## Problem

A model PECVD SiO₂ film contains independent tunnelling two-level systems (TLS). A uniform field $F(t)=F_0\cos\omega t$, with peak amplitude $F_0$, acts on them. Find the resonant loss tangent at any saturation by two methods. Evaluate it at 6 GHz, 25 mK and $F_0=$ 200 V/m.

**Conventions and common premises**

- Each TLS has $H_0=\tfrac12(\Delta\sigma_z+\Delta_0\sigma_x)$ and splitting $E=\sqrt{\Delta^2+\Delta_0^2}$. The wells are labelled so that $\Delta\ge0$. The number per volume in $d\Delta\,d\Delta_0$ is $(P_0/\Delta_0)\,d\Delta\,d\Delta_0$.
- The dipole operator is $\mathbf p\,\sigma_z$, with fixed $p=|\mathbf p|$ and isotropic directions. Let $c=\cos\theta$ be the cosine of the angle between $\mathbf p$ and the field, and $u=\Delta_0/E$.
- The bath modulates $\Delta$ with equal strength for all TLS. Its transition matrix element is proportional to $u$, so the golden rule gives $1/T_1=u^2/T_{1m}$, with $T_{1m}$ taken at $E=\hbar\omega$. The coherence time $T_2$ is common to all resonant TLS.
- $\varepsilon$ is the real absolute permittivity, $\tan\delta=\varepsilon''/\varepsilon$, and the field at a TLS is the macroscopic field.

In the energy basis, with $\tau_z=+1$ for the upper state and a suitable choice of its phase, the coupling is $-pcF(t)[(\Delta/E)\tau_z+u\tau_x]$. The $\tau_x$ term drives resonant transitions, and it alone is kept. Define

$$\Omega=\frac{pF_0\,c\,u}{\hbar},\qquad \nu=\frac E\hbar-\omega,\qquad w_0=\tanh\frac{E}{2k_BT}.$$

In the rotating-wave approximation the rotating-frame Hamiltonian is

$$H'=\frac\hbar2(\nu\tau_z-\Omega\tau_x).$$

**Result to be shown**

$$\boxed{\tan\delta=\frac{\pi P_0p^2}{3\varepsilon}\tanh\!\left(\frac{\hbar\omega}{2k_BT}\right)S(x)},\qquad S(x)=\frac{3}{2x^2}\left[\sqrt{1+x^2}-\frac{\operatorname{arsinh}x}{x}\right],$$

$$x=\frac{F_0}{F_c},\qquad F_c=\frac{\hbar}{p\sqrt{T_{1m}T_2}}.$$

## Derivation 1: Bloch equations and polarisation

**Step 1. Steady state.** Let $(X,Y,Z)$ be the mean values of $(\tau_x,\tau_y,\tau_z)$ in the rotating frame. The commutators with $H'$, together with relaxation, give

$$\dot X=-\nu Y-\frac{X}{T_2},\qquad \dot Y=\nu X+\Omega Z-\frac{Y}{T_2},\qquad \dot Z=-\Omega Y-\frac{Z+w_0}{T_1}.$$

Setting the derivatives to zero gives $X=-\nu T_2Y$ and $Z=-w_0-\Omega T_1Y$. Substitution in the second equation yields

$$Y=-\frac{\Omega T_2w_0}{D},\qquad D=1+\nu^2T_2^2+\Omega^2T_1T_2 .$$

**Step 2. Loss of one TLS.** In the laboratory frame $\langle\tau_x\rangle=X\cos\omega t-Y\sin\omega t$. With time factor $e^{-i\omega t}$ and permittivity $\varepsilon+i\varepsilon''$, the part of the polarisation in $\sin\omega t$ is $\varepsilon''F_0\sin\omega t$. One TLS per unit volume therefore contributes

$$\varepsilon''_1=-\frac{pcuY}{F_0}=\frac{p^2c^2u^2}{\hbar}\,\frac{T_2w_0}{D}.$$

**Step 3. Sum over splittings.** With $\Delta=E\sqrt{1-u^2}$ and $\Delta_0=Eu$,

$$\frac{d\Delta\,d\Delta_0}{\Delta_0}=\frac{dE\,du}{u\sqrt{1-u^2}}.$$

The broadened line is taken to be narrow compared with $\omega$. Then $w_0$ and $T_1$ keep their values at $E=\hbar\omega$, and the detuning integral extends over the whole axis:

$$\int_{-\infty}^{\infty}\frac{T_2\,d\nu}{1+\Omega^2T_1T_2+\nu^2T_2^2}=\frac{\pi}{\sqrt{1+\Omega^2T_1T_2}} .$$

**Step 4. Sum over tunnelling strengths.** Since $\Omega^2\propto u^2$ and $T_1\propto u^{-2}$, the product is $\Omega^2T_1T_2=x^2c^2$, independent of $u$. The remaining factor is $\int_0^1u\,du/\sqrt{1-u^2}=1$, where the lower cutoff of $u$ has been taken to zero. Hence

$$\varepsilon''=\pi P_0p^2\tanh\!\left(\frac{\hbar\omega}{2k_BT}\right)\int_0^1\frac{c^2\,dc}{\sqrt{1+x^2c^2}} .$$

**Step 5. Sum over directions.** Put $xc=\sinh y$ and $y_m=\operatorname{arsinh}x$:

$$\int_0^1\frac{c^2\,dc}{\sqrt{1+x^2c^2}}=\frac1{x^3}\int_0^{y_m}\sinh^2y\,dy=\frac{x\sqrt{1+x^2}-\operatorname{arsinh}x}{2x^3}=\frac{S(x)}3 .$$

Division by $\varepsilon$ gives the boxed result.

## Derivation 2: interrupted Rabi motion and energy balance

This route follows quanta taken from the field and uses no Bloch equations.

**Step 1. Motion between bath events.** Let $g=\sqrt{\Omega^2+\nu^2}$. Because $H'^2=(\hbar g/2)^2$,

$$e^{-iH't/\hbar}=\cos\frac{gt}2-\frac{2iH'}{\hbar g}\sin\frac{gt}2 .$$

The transition probability in either direction is $(\Omega^2/g^2)\sin^2(gt/2)$. If $w$ is the lower minus the upper population, an interval that starts without coherence at $w=s$ has

$$w(t)=s\left[1-\frac{\Omega^2}{g^2}(1-\cos gt)\right].$$

**Step 2. Random events.** Thermalising events occur at rate $1/T_1$; they reset $w$ to $w_0$ and remove coherence. Dephasing events occur at rate $1/T_2-1/T_1$; they remove coherence and leave $w$ unchanged. The total rate is $\Gamma=1/T_2$, so interval lengths have density $\Gamma e^{-\Gamma t}$. The mean of $1-\cos gt$ is $g^2/(\Gamma^2+g^2)$, and the mean fractional fall of $w$ in one interval is

$$r=\frac{\Omega^2}{\Gamma^2+\nu^2+\Omega^2}.$$

**Step 3. Stationary starting value.** An event is thermalising with probability $f=T_2/T_1$. Let $s$ now denote the mean starting value. Stationarity requires

$$s=fw_0+(1-f)(1-r)s\quad\Rightarrow\quad s=\frac{fw_0}{f+(1-f)r}.$$

**Step 4. Absorbed power.** Each upward transition takes $\hbar\omega$ from the field and lowers $w$ by 2. The mean power per TLS is therefore

$$\frac{\hbar\omega}{2}\,\Gamma sr=\frac{\hbar\omega}{2}\,\frac{\Gamma w_0\Omega^2}{\Gamma^2+\nu^2+\Omega^2T_1/T_2}
=\frac{\hbar\omega}{2}\,\frac{w_0\Omega^2T_2}{1+\nu^2T_2^2+\Omega^2T_1T_2}.$$

**Step 5. Sum over the film.** Use polar variables $\Delta=E\cos\varphi$ and $\Delta_0=E\sin\varphi$, so that $d\Delta\,d\Delta_0/\Delta_0=dE\,d\varphi/\sin\varphi$ and $u=\sin\varphi$. For a narrow line, the substitution $\nu T_2=\sqrt{1+x^2c^2}\,\tan a$ turns the detuning integral into $\pi/\sqrt{1+x^2c^2}$. Since $\int_0^{\pi/2}\sin\varphi\,d\varphi=1$, the power density is

$$\mathcal P=\frac{\pi\omega}{2}P_0p^2F_0^2\tanh\!\left(\frac{\hbar\omega}{2k_BT}\right)\int_0^1\frac{c^2\,dc}{\sqrt{1+x^2c^2}} .$$

**Step 6. Direction integral by parts.** With $q=xc$, let $J=\int_0^xq^2\,dq/\sqrt{1+q^2}$. Then

$$J=x\sqrt{1+x^2}-\int_0^x\sqrt{1+q^2}\,dq=x\sqrt{1+x^2}-J-\operatorname{arsinh}x .$$

Thus $J=\tfrac12(x\sqrt{1+x^2}-\operatorname{arsinh}x)$, and the direction integral is $J/x^3=S/3$. Equating $\mathcal P$ to $\tfrac12\omega\varepsilon''F_0^2$ gives the boxed result again.

## Limits and numerical answer

For small $x$, $S=1-3x^2/10+\dots$. At weak field and $T\to0$ the loss tangent tends to $\pi P_0p^2/(3\varepsilon)$, which is independent of frequency when $P_0$, $p$ and $\varepsilon$ are. For large $x$, $S\to3/(2x)$, so

$$\tan\delta\to\frac{\pi P_0p^2}{2\varepsilon}\tanh\!\left(\frac{\hbar\omega}{2k_BT}\right)\frac{F_c}{F_0}.$$

The loss then falls as the inverse of the field.

The assumed model parameters are relative permittivity 4, $P_0=$ 10⁴⁴ J⁻¹ m⁻³, $p=$ 1.5 × 10⁻²⁹ C m, $T_{1m}=$ 1000 ns and $T_2=$ 100 ns. The answers belong to this model film.

| Quantity | Value |
|---|---|
| $\tanh(\hbar\omega/2k_BT)$ | 0.999980 |
| Weak-field $\tan\delta$ | 6.65 × 10⁻⁴ |
| $F_c$ | 22.2 V/m |
| $x$ at the stated field | 9.00 |
| $S(x)$ | 0.162 |
| $\tan\delta$ at the stated field | 1.08 × 10⁻⁴ |

The largest broadened half-width, $\sqrt{1+x^2}/T_2$, is 0.00240 of $\omega$, and $pF_0/(\hbar\omega)$ is 7.55 × 10⁻⁴. Both ratios are below one hundredth, in line with the narrow-line and rotating-wave premises.

The resonant loss tangent $\tan\delta$ is plotted against the peak field amplitude $F_0$ at 6 GHz and 25 mK, with the film parameters held at their model values. At $F_c$ the full result has fallen to 0.799 of its weak-field limit, and at higher fields it approaches the inverse-field law from below.

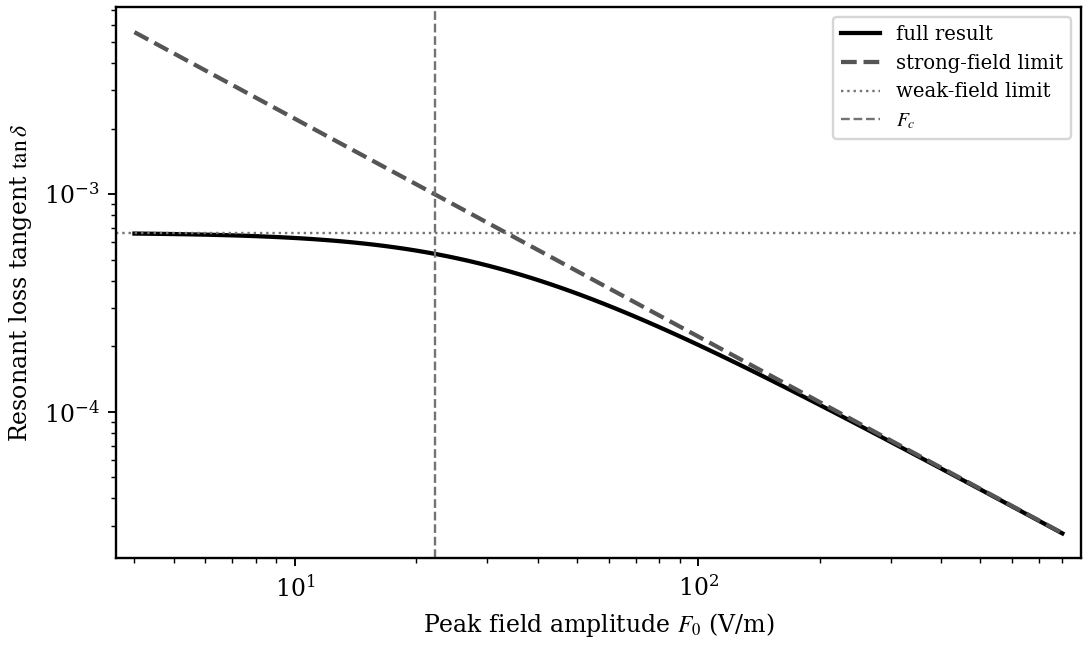

## What each route assumes

**Both routes** use the common premises above, the rotating-wave approximation and a broadened line narrow compared with $\omega$. Both give the resonant contribution alone, since the $\tau_z$ coupling was dropped.

**Derivation 1** assumes that relaxation enters as two exponential decay terms unchanged by the drive. It needs the steady state and the phase of the polarisation. 

**Derivation 2** assumes instantaneous, independent bath events at constant rates, also unchanged by the drive. The dephasing rate must not be negative, so $T_2\le T_1$. Since $T_1\ge T_{1m}$, the condition $T_2\le T_{1m}$ secures this for every TLS, and the model parameters meet it.